Weight of the open wafer and the arrest of a bonding front

I test one assumption behind the arrest curvature of a bonding front: that nothing except the gas film loads the open part of the flexible wafer. In the case I have in mind, a bowed sapphire wafer lies on top and its own weight pushes it towards the wafer below. I first set out the unloaded result, then put the weight back.

1. Conventions and the unloaded balance

The lower wafer is rigid and flat. The upper one is a thin linear plate with small slopes, uniform along y, with bending stiffness D per unit width. Its free shape is a cylinder of curvature K > 0 with generators along y, so that the gap opens away from the contact line. The front is parallel to y and moves along +x with speed V. I measure x from the front, ahead of it. The gap is h(x). Behind the front it has the constant contact value h_c, and at the front h′ = 0. W is the energy per area gained when the surfaces reach h_c.

The bending moment per width is D(h″ − K), so the bending energy per area is D(h″ − K)²/2. It is zero in the free shape and DK²/2 in the bonded, flat part.

The gas is incompressible, has viscosity μ, does not slip on the walls, and fills the gap. For a profile that moves without change of shape, ∂h/∂t = −V h′. Mass conservation then gives the flux Q = V(h − h_c), if the gas left in the contact gap is at rest. The parabolic velocity profile with flux Q is 6Q z(h − z)/h³. Integrating μ(∂v/∂z)² over the gap gives a dissipation 12μQ²/h³ per area, or in total

P = 12μV² J,  J = ∫₀^∞ (h − h_c)²/h³ dx.

For h much larger than h_c the integrand tends to 1/h, and at h = h_c it vanishes. This is how the contact gap cuts off the integral of dx/h.

Next I check that nothing is fed in from far ahead. The film obeys p′ = −12μQ/h³, with p the excess over ambient pressure. With h → Kx²/2 this gives p → 16μV/(K²x³). The plate equation D h⁗ = p then gives a moment D(h″ − K) → 8μV/(K²x). The moment turns the plate at the rate VK, the shear force falls as 1/x² against a plate velocity that grows as x, and the pressure works on a flux that grows as x². All three powers therefore fall as 1/x and vanish far ahead.

When the front advances by a unit length, a unit length of free wafer has become a unit length of flat, bonded wafer, and the profile in between is the same. The energy balance is

W = DK²/2 + 12μV J.

As V → 0 the gas pressure vanishes and the profile becomes h = h_c + Kx²/2. The integral stays finite:

J → (3π/16) √(2/(K h_c)).

To first order in the drive W − DK²/2, the speed is therefore

V = [4/(9πμ)] √(K h_c/2) (W − DK²/2).

It goes to zero at

K₀ = √(2W/D),

and for K > K₀ no front with V > 0 satisfies the balance.

2. Where the assumption enters

It enters through D h⁗ = p. With p as the sole load, the open wafer relaxes to curvature K, and its height above the lower wafer costs no energy. With a weight w per area acting downwards, the plate equation becomes

D h⁗ = p − w.

On an infinitely long open wafer the moment of this load about the front would diverge. The length L from the front to the free edge must therefore enter the answer, although it is absent from K₀.

I look at the arrested front, V = 0 and p = 0, with ambient pressure on both faces. Let u = h − h_c. The conditions are u = u′ = 0 at x = 0, and zero moment and zero shear force at x = L. Integrating twice from the free edge gives

u″ = K − w(L − x)²/(2D),

and twice more from the front gives

u = Kx²/2 − w x²(6L² − 4Lx + x²)/(24D).

The curvature just ahead of the front has dropped from K to

κ = K − wL²/(2D).

The curvature u″ increases with x, so κ > 0 is enough to keep u > 0 over the whole open part.

3. The correction

To find the arrest condition I write the energy per width of one half of the sheet, from the middle line to the edge. The half-length is R, so the bonded length is R − L:

U(L) = (DK²/2 − W)(R − L) + ∫₀^L [D(u″ − K)²/2 + w u] dx.

With the profile above, the bending part of the integral is w²L⁵/(40D), and the weight part is wKL³/6 − w²L⁵/(20D). Hence

U(L) = (DK²/2 − W)(R − L) + wKL³/6 − w²L⁵/(40D).

An advance of the front shortens L, so the force per width that drives it forward is dU/dL:

dU/dL = W − (D/2)[K − wL²/(2D)]² = W − Dκ²/2.

For w = 0 this is the drive of section 1. With weight, the front is in balance when κ = K₀, which gives

K_stop = K₀ + wL²/(2D).

The correction is linear in w, and within this plate model there is no further term for the arrested front. Relative to the unloaded threshold it is

(K_stop − K₀)/K₀ = wL²/(2√(2WD)).

The same condition can be read as an energy balance. Expanding the square gives

DK²/2 = W + w u(L),  u(L) = KL²/2 − wL⁴/(8D).

The weight adds w u(L) to the adhesion energy, where u(L) is the lift of the free edge. To first order in w this addition is wKL²/2.

4. Size for a sapphire wafer

The wafer is 650 μm thick. I assume that its normal is the c axis, that the elastic constant C14 is zero, and that the layers which cause the bow add neither stiffness nor weight. I also replace the round wafer by a sheet uniform along y, with an assumed half-length R = 75 mm, and I assume W = 0.1 J/m². The results below belong to this model.

For bending along x with no strain along y and no stress along the normal, the normal strain is −C13/C33 times the strain along x. Eliminating it leaves the modulus C11 − C13²/C33, and integration over the thickness t gives

D = (C11 − C13²/C33) t³/12.

The compiled values are C11 = 497.4 GPa (Zhong-Li Liu 2023), C13 = 116 GPa and C33 = 500.9 GPa (both Oses 2018). They give D = 10.8 N m.

For the weight I take the compiled lattice constants a = 4.7589 Å and c = 12.991 Å (F. Lallet 2009), and an assumed content of 6 formula units Al₂O₃ in the hexagonal cell of volume (√3/2)a²c. The density is then 3990 kg/m³. With g = 9.81 m/s², the weight per area w = ρgt is 25.4 Pa.

The unloaded threshold is K₀ = 0.136 m⁻¹, a radius of curvature of 7.34 m. In the free shape, the edge of such a sheet stands K₀R²/2 = 383 μm above its middle line.

The correction is largest when the front has just left the middle line, L = R:

wR²/(2D) = 0.00664 m⁻¹.

This is 4.87 % of K₀, less than a tenth. The threshold rises to K_stop = 0.143 m⁻¹, and the tolerated edge height rises by 18.7 μm. In energy terms, the weight contributes w u(R) = 9.98 mJ/m² at this threshold, to be compared with the assumed W.

5. What the small term changes

The shift in the threshold is modest, but its dependence on L changes the kind of arrest. Without weight, the drive W − DK²/2 is the same at every front position: the sheet closes completely or does not start. With weight, the help fades as the front approaches the edge. For

K₀ < K < K₀ + wR²/(2D)

the drive is positive at the middle line and falls to zero at

L* = √(2D(K − K₀)/w).

The second derivative is

d²U/dL² = wLκ,

which equals wL*K₀ > 0 at this position. U therefore has a minimum there. A front slow enough for the static profile to hold moves outwards from the middle and comes to rest at L*, with an open margin of that width.

As an example I take a free curvature 2 % above K₀, which lies inside the window. The open margin is L* = 48.1 mm, and the bonded half-width is 26.9 mm. Had I left out the weight, I would have predicted no bonding at all for this wafer.

Turning the pair over gives a check on the sign. Let the rigid wafer be on top and hold the bonded part, while the flexible one hangs below. The weight now opens the gap, so w changes sign:

K_stop = K₀ − wL²/(2D).

At equal L the thresholds of the two orientations differ by wL²/D, which is 0.0133 m⁻¹ at L = R. For the hanging wafer d²U/dL² = −wLK₀ at balance, so the balance point is a maximum of U. A front that gets past it is driven on towards the edge.

The thresholds of the two orientations start together at K₀ and separate as the open length L grows, upwards with the flexible wafer on top and downwards with it hanging. The curves show K_stop against L for the 650 μm sheet with W = 0.1 J/m². The example with K 2 % above K₀ lies below the upper curve at large L and meets it at L* = 48.1 mm, where the advancing front comes to rest.

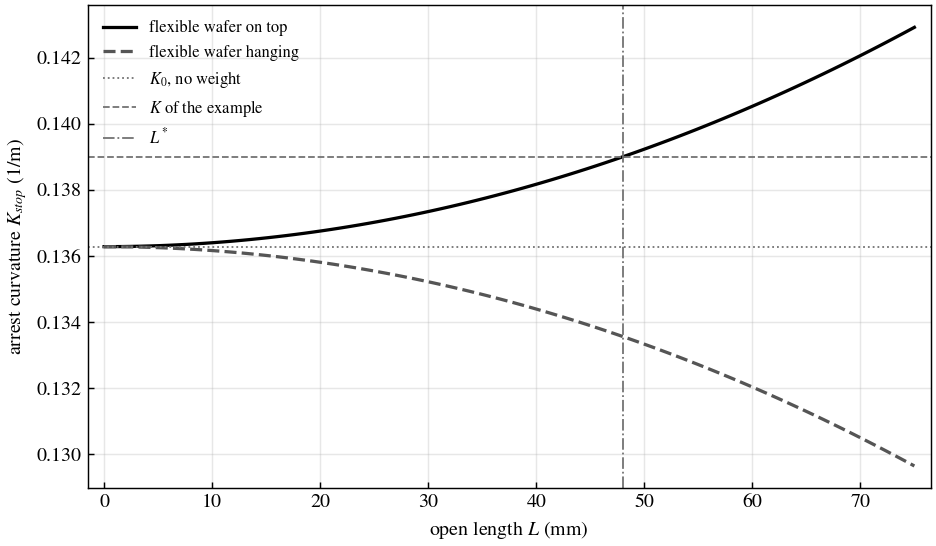

6. Thinner wafers

Since w is proportional to t and D to t³, the relative correction wL²/(2√(2WD)) scales as t^(−1/2) at fixed W and L. For a wafer of the same model thinned to 100 μm it is 12.4 % at L = R. Thinning raises K₀ as t^(−3/2), and it raises the absolute shift wL²/(2D) as t^(−2). The weight thus gains on the adhesion as the wafer gets thinner.

The length at which the two terms in K_stop are equal follows from wL²/(2D) = K₀:

L₁ = √(2DK₀/w).

For the 650 μm sheet it is 340 mm. The relative correction at any L is (L/L₁)², so this one length tells me how much the unloaded threshold must be raised at a given front position.